The diffusion length that minimises the forward drop of a p-i-n diode

At each "Predict", stop and answer before reading on.

Premises

A base of width 2d fills −d ≤ x ≤ d, with a p⁺ emitter on the left and an n⁺ emitter on the right. It carries a steady forward current density J. Write q for the elementary charge, V_T = kT/q for the thermal voltage and n_i for the intrinsic density. The results hold under four premises.

(a) Carriers obey Boltzmann statistics. The base is quasi-neutral, with n = p far above both the doping and n_i.
(b) Electrons and holes have the same constant mobility μ, so both diffusivities and the ambipolar one equal D_a = μV_T.
(c) Pairs recombine at the rate p/τ, with a constant lifetime τ. Define L_a = √(D_aτ) and u = d/L_a.
(d) The emitters are ideal: holes carry the whole current at x = −d, and electrons at x = d. Each injected carrier's quasi-Fermi potential is constant from its contact to the base edge.

We vary τ at fixed d, J, μ and T.

With E the field and a prime for d/dx, the hole and electron currents are

J_p = qμpE − qD_a p′,  J_n = qμpE + qD_a p′.

Predict: what survives in their sum?

Diffusion cancels, leaving J = 2qμpE. The electrostatic drop across the base is therefore

V_M = (J/2qμ) ∫dx/p,  (1)

with the integral taken over the base. Integrating the continuity equation J_p′ = −qp/τ, with J_p falling from J to 0, gives

J = (q/τ) ∫p dx.  (2)

The terminal voltage V is the hole quasi-Fermi potential at −d minus the electron one at d. By Boltzmann statistics each edge adds V_T ln(p/n_i) to V_M:

V = V_T ln[p(−d)p(d)/n_i²] + V_M.  (3)

The smallest model: one cell

Replace p(x) by a single density p̄ in (1) to (3), and define p₀ = Jd/(2qD_a). Equation (2) gives p̄ = Jτ/(2qd) = p₀/u².

Predict: does V_M grow with J?

It does not, because the conductivity grows in proportion to J. Equation (1) gives V_M = Jd/(qμp̄) = 2V_T u². With V₀ = 2V_T ln(p₀/n_i), equation (3) becomes

V = V₀ − 2V_T ln F₁,  F₁ = u² exp(−u²).  (4)

Predict: does V keep falling as τ grows?

A longer lifetime lowers V_M, but it stores more carriers, which takes more junction voltage. The slope d(ln F₁)/du = 2/u − 2u changes from positive to negative at u = 1. The cell's drop is thus least at L_a = d, where V_M = 2V_T and F₁ = 1/e.

The general statement

Now let p vary with x. Inserting J_p = J/2 − qD_a p′ into the continuity equation gives p″ = p/L_a², and premise (d) gives p′(±d) = ±J/(2qD_a).

Predict: which combination of exponentials fits?

The opposite slopes select the even one:

p(x) = p₀ cosh(x/L_a)/(u sinh u).

The edge density is p₀/(u tanh u). Since arctan(sinh s) is an antiderivative of 1/cosh s, equation (1) gives

V_M = 2V_T sinh u arctan(sinh u).

Equation (3) takes the same form as for the cell:

V = V₀ − 2V_T ln F,  F = u tanh u exp[−sinh u arctan(sinh u)].  (5)

Solved for the current, this reads

J = (2qD_a n_i/d) u tanh u exp(−qV_M/2kT) exp(qV/2kT).

Predict: does the optimum lie above or below u = 1?

The slope is

d(ln F)/du = 1/u + 2/sinh 2u − tanh u − cosh u arctan(sinh u).

The first two terms decrease and the two subtracted terms increase. The slope therefore falls steadily from +∞ to −∞ and has one zero. At u = 1 it is already −0.546, so the zero lies below 1. Solving numerically, the forward drop is least at

u* = 0.886,  L_a = 1.13 d,

where F = 0.284 and V_M = 1.59 V_T.

To compare the two models, expand for small u:

u tanh u = u² − u⁴/3 + O(u⁶),
sinh u arctan(sinh u) = u² + u⁶/45 + O(u⁸).

Hence F/F₁ = 1 − u²/3 + O(u⁴), and the cell is the small-u limit. The first correction comes from the junctions: the edge density exceeds the mean p₀/u² by the factor u/tanh u.

Numbers for a 4H-SiC model diode

Take 2d = 250 µm, J = 50 A/cm² and T = 300 K. The band gap is E_g = 3.26 eV (compiled value, Deguchi 2016, temperature not stated), taken to hold at this temperature. Assume a common mobility of 200 cm²/(V s), a base doping of 10¹⁴ cm⁻³ and an effective density of states N = 2 × 10¹⁹ cm⁻³ in each band. The results below belong to this model.

Then D_a = 5.17 cm²/s, n_i = N exp(−E_g/2kT) = 8.28 × 10⁻⁹ cm⁻³ and V₀ = 3.055 V. Equations (4) and (5), with τ = d²/(D_a u²), give:

u ; τ (µs) ; V of the cell (V) ; V of the full profile (V)
0.5 ; 121 ; 3.139 ; 3.143
0.886 ; 38.5 ; 3.108 ; 3.120
1 ; 30.2 ; 3.106 ; 3.121
2 ; 7.56 ; 3.190 ; 3.265
3 ; 3.36 ; 3.406 ; 3.760

Across these rows p lies between 1.26 × 10¹⁶ and 1.63 × 10¹⁸ cm⁻³, above a hundred times the doping and below a tenth of N, in keeping with premise (a). The optimum diffusion length is 125 µm for the cell and 141 µm for the full profile.

A single minimum marks each curve of the forward drop V against u, at u = 1 for the cell and at u* = 0.886 for the full profile, with τ varied at fixed 2d = 250 µm, J = 50 A/cm² and T = 300 K. The two curves merge at small u, where a long lifetime makes p nearly uniform. As u grows they separate, and the cell increasingly underestimates the drop.

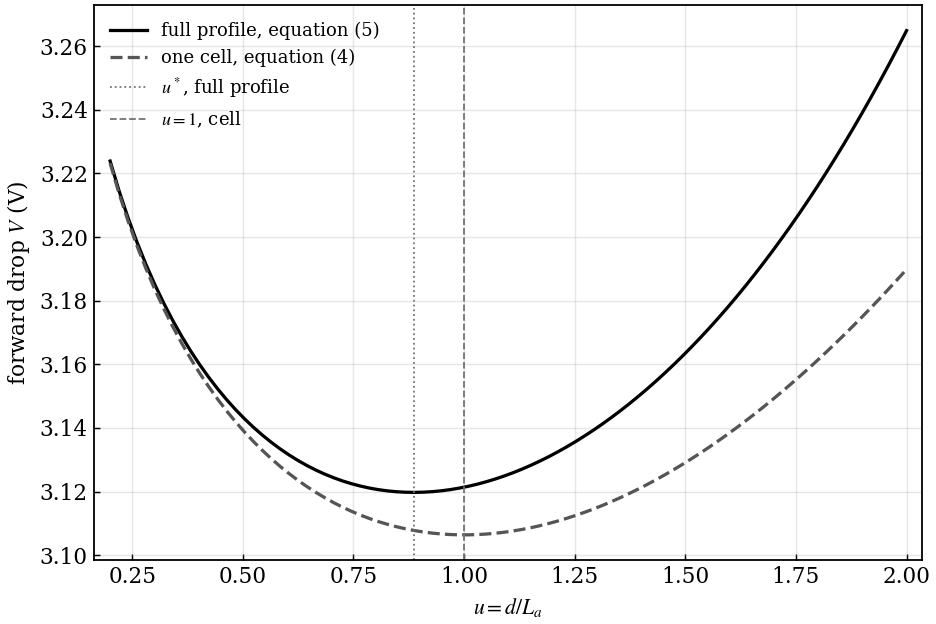

Predict: what does it cost to build the full diode with the cell's choice u = 1?

The drop exceeds its minimum by 2V_T ln[F(u*)/F(1)] = 1.6 mV. Shortening the lifetime until u = 3 instead costs 640 mV.